\paragraph{Where the powers come from.}
A round lens images a monoenergetic axial point source into field-free space. A ray converges with slope $\theta$, $|\theta|\le a$; the aperture half-angle is quoted by its tangent $a$. The distance $z$ runs from the paraxial focus towards the lens. With third-order spherical aberration $C_s>0$ the ray crosses the axis at $z=C_s\theta^2$, so its signed height is
\begin{equation}
x=z\theta-C_s\theta^3=C_sa^3(\zeta u-u^3),\qquad u=\frac{\theta}{a},\quad \zeta=\frac{z}{C_sa^2}.
\end{equation}
Since $a$ is dimensionless, dimensional analysis gives a smallest diameter $C_sf(a)$ and leaves $f$ open. The rescaling supplies the powers: widths scale as $C_sa^3$, focal distances as $C_sa^2$.

\paragraph{Why three quarters.}
The beam diameter is $d=2\rho C_sa^3$, where $\rho$ is the maximum of $|\zeta u-u^3|$ on $0\le u\le1$. The candidates are the edge ray, with $|1-\zeta|$, and for $0\le\zeta\le3$ the stationary ray $u_*=\sqrt{\zeta/3}$, with $2(\zeta/3)^{3/2}$. The second squared minus the first squared is $(4\zeta-3)(\zeta-3)^2/27$, hence
\begin{equation}\label{eq:branches}
\rho(\zeta)=\begin{cases}1-\zeta,&\zeta\le3/4,\\ 2(\zeta/3)^{3/2},&3/4\le\zeta\le3,\\ \zeta-1,&\zeta\ge3.\end{cases}
\end{equation}
The first branch falls and the others rise, so the minimum is $\rho=1/4$ at $\zeta=3/4$, with $u_*=1/2$:
\begin{equation}
d_0=\tfrac12C_sa^3,\qquad z_0=\tfrac34C_sa^2.
\end{equation}
An electrostatic microcolumn at $U=5$~kV with $C_s=20$~mm and $a=6$~mrad has $d_0=2.16$~nm and $z_0=540$~nm. In the paraxial plane $d=8.64$~nm.

The scaled beam radius $\rho$ is plotted against $\zeta$ together with its two candidates, $|1-\zeta|$ for the edge ray and $2(\zeta/3)^{3/2}$ for the stationary ray; in these variables the curves hold for any $C_s$ and $a$. The radius follows the larger of the two, so it is smallest where they cross, at $\zeta=3/4$. There it is $1/4$ of its value in the paraxial plane $\zeta=0$.

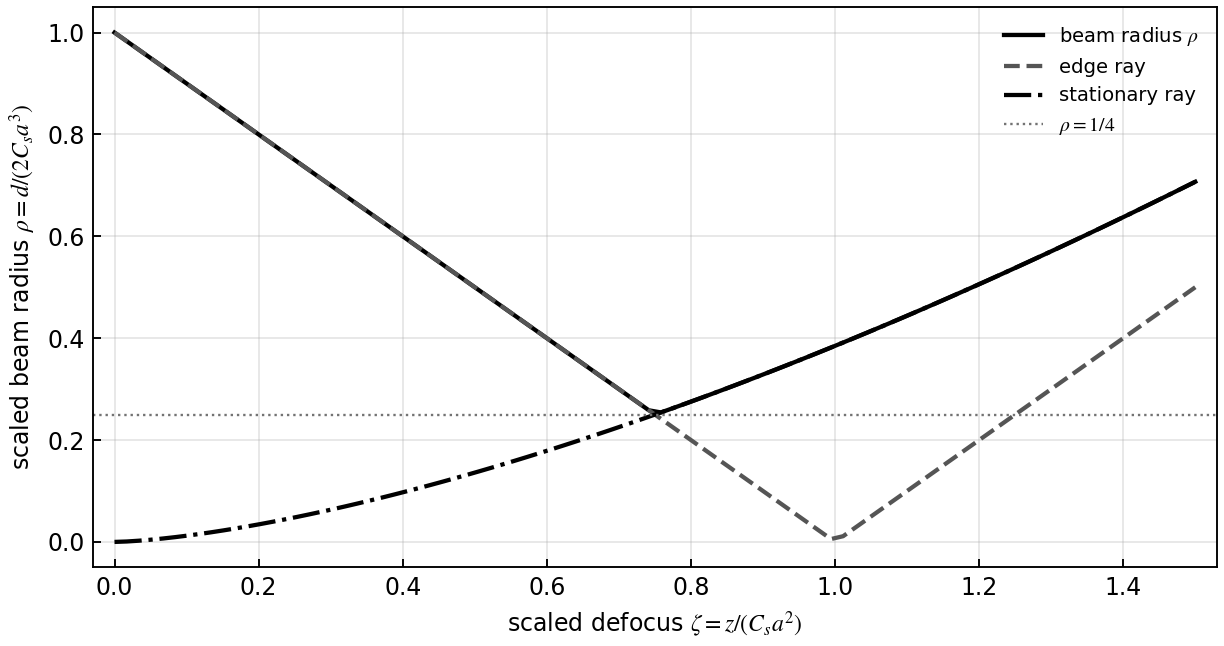

\paragraph{Small and large defocus.}
The minimum is a corner. With $\epsilon=\zeta-3/4$,
\begin{equation}\label{eq:corner}
\rho=\tfrac14-\epsilon\quad(\epsilon\le0),\qquad
\rho=\tfrac14+\tfrac12\epsilon+\tfrac16\epsilon^2+O(\epsilon^3)\quad(\epsilon\ge0).
\end{equation}
To first order, moving the observation plane away from the lens costs twice as much as moving it closer. The outer branches give $d=2a|z|\,|1-C_sa^2/z|$: the unaberrated cone, with a correction that reaches order unity at $|z|\sim C_sa^2=720$~nm.

\paragraph{Large aperture.}
Add $-C_5\theta^5$ to $x$, with $C_5>0$ and relative strength $\eta=C_5a^2/C_s$. The optimum still balances the edge ray at $-\rho$ against the stationary ray at $+\rho$. Under a small added term $-\mu u^n$ the shift of $u_*$ drops out to first order, leaving $\delta\zeta-\mu=-\delta\rho$ and $u_*\delta\zeta-\mu u_*^n=\delta\rho$. Thus
\begin{equation}\label{eq:shift}
\delta\rho=\mu\,\frac{u_*-u_*^n}{1+u_*},\qquad \delta\zeta=\mu-\delta\rho.
\end{equation}
For $\eta\ll1$, take $n=5$, $\mu=\eta$, $u_*=1/2$:
\begin{equation}
d=d_0\left[1+\tfrac54\eta+O(\eta^2)\right],\qquad z=z_0\left[1+\tfrac{11}{12}\eta+O(\eta^2)\right].
\end{equation}
For $\eta\gg1$, measure heights in $C_5a^5$. The unperturbed height is $5u_*^4u-u^5$, and the balance $4u_*^5=1-5u_*^4$ gives $u_*=0.606$. Equation~\eqref{eq:shift} with $n=3$, $\mu=1/\eta$ yields
\begin{equation}
d=C_5a^5\left[8u_*^5+2u_*(1-u_*)/\eta+O(\eta^{-2})\right].
\end{equation}
The crossover $\eta=1$ lies at $a=\sqrt{C_s/C_5}$. For an assumed $C_5=2$~m this is 100~mrad, and the model column's disc grows by 0.45\,\%.

\paragraph{Small and large energy spread.}
Set $C_5=0$. Let the energies fill a band of full width $\Delta E$ about $E=eU$, and let the focus shift by $C_c$ times the relative energy deviation. The scaled defocus then spans $\zeta\pm w$, with $w=C_c\Delta E/(2EC_sa^2)$. Because $\rho$ falls and then rises, the optimum has $\rho(\zeta-w)=\rho(\zeta+w)$. For small $w$, Eq.~\eqref{eq:corner} gives $w-\epsilon=(\epsilon+w)/2$, so $\epsilon=w/3$. For $w\ge2$ both ends lie on the outer branches, so $\zeta=1$ and $\rho=w$. Therefore
\begin{equation}
d=d_0\left[1+\tfrac83w+O(w^2)\right]\quad(w\ll1),\qquad d=C_ca\,\frac{\Delta E}{E}\quad(w\ge2).
\end{equation}
The leading terms cross at $w=1/4$. With assumed $C_c=5$~mm and $\Delta E=0.5$~eV, that happens at $a=7.07$~mrad. The model column has $w=0.347$, and solving the balance with Eq.~\eqref{eq:branches} gives $d=4.33$~nm.

\paragraph{Small aperture.}
Return to one energy, and take a paraxial scalar wave of wavelength $\lambda$ that fills the aperture uniformly. The path error $z\theta^2/2-C_s\theta^4/4$, whose derivative is $x$, introduces the group $q=C_sa^4/\lambda$. With $s=u^2$, the axial intensity relative to an unaberrated focus is
\begin{equation}
S=\left|\int_0^1 e^{i\pi q(\zeta s-s^2/2)}\,ds\right|^2 .
\end{equation}
For $q\ll1$, expanding the exponential gives one minus the phase variance:
\begin{equation}
S=1-\pi^2q^2\left[\frac{(\zeta-1/2)^2}{12}+\frac1{720}\right]+O(q^4).
\end{equation}
In this regime the axial intensity peaks at $\zeta=1/2$, not at $3/4$. For $q\gg1$ and fixed $0<\zeta<1$, the stationary point $s=\zeta$ contributes an amplitude of modulus $\sqrt{2/q}$. Integrating the two missing tails by parts gives the correction:
\begin{equation}
S=\frac2q\left[1+\frac1\pi\sqrt{\frac2q}\sum_{b=\zeta,\,1-\zeta}\frac{\sin(\pi qb^2/2-\pi/4)}{b}+O(q^{-1})\right].
\end{equation}

At $q\to0$ the focus is the Airy pattern, whose first dark ring has diameter $d_A=j\lambda/(\pi a)$, with $j=3.832$ the first positive zero of $J_1$. Define the crossover by $d_0=d_A$:
\begin{equation}
q_\times=\frac{2j}{\pi}=2.44,\qquad a_\times=\left(\frac{q_\times\lambda}{C_s}\right)^{1/4},\qquad d_\times=\tfrac12\left(q_\times^3C_s\lambda^3\right)^{1/4}.
\end{equation}
Halving $C_s$ halves $d_0$ at fixed $a$, but multiplies $d_\times$ by $2^{-1/4}$.

\paragraph{Low and high voltage.}
For electron mass $m$ and $\tau=E/(2mc^2)$, the de Broglie wavelength is
\begin{equation}
\lambda=\frac{h}{\sqrt{2mE}}\,(1+\tau)^{-1/2}=\frac{hc}{E}\,(1+1/\tau)^{-1/2}.
\end{equation}
The leading relative corrections are $-\tau/2$ for $\tau\ll1$ and $-1/(2\tau)$ for $\tau\gg1$. At fixed $C_s$, $d_\times$ passes from $U^{-3/8}$ to $U^{-3/4}$ scaling around $\tau=1$, or 1022~kV.

\paragraph{Where the column sits.}
Here $\tau/2=0.245\,\%$, $\lambda=17.3$~pm and $q=1.50<q_\times$. The Airy diameter, 3.52~nm, exceeds $d_0$. The integral gives $S=0.864$ at $z_0$ and a higher $S=0.970$ at $\zeta=1/2$, that is at $z=360$~nm. Changing one parameter at a time, the geometric disc reaches the Airy diameter at $a=6.78$~mrad, at $C_s=32.6$~mm, or at $U=13.2$~kV.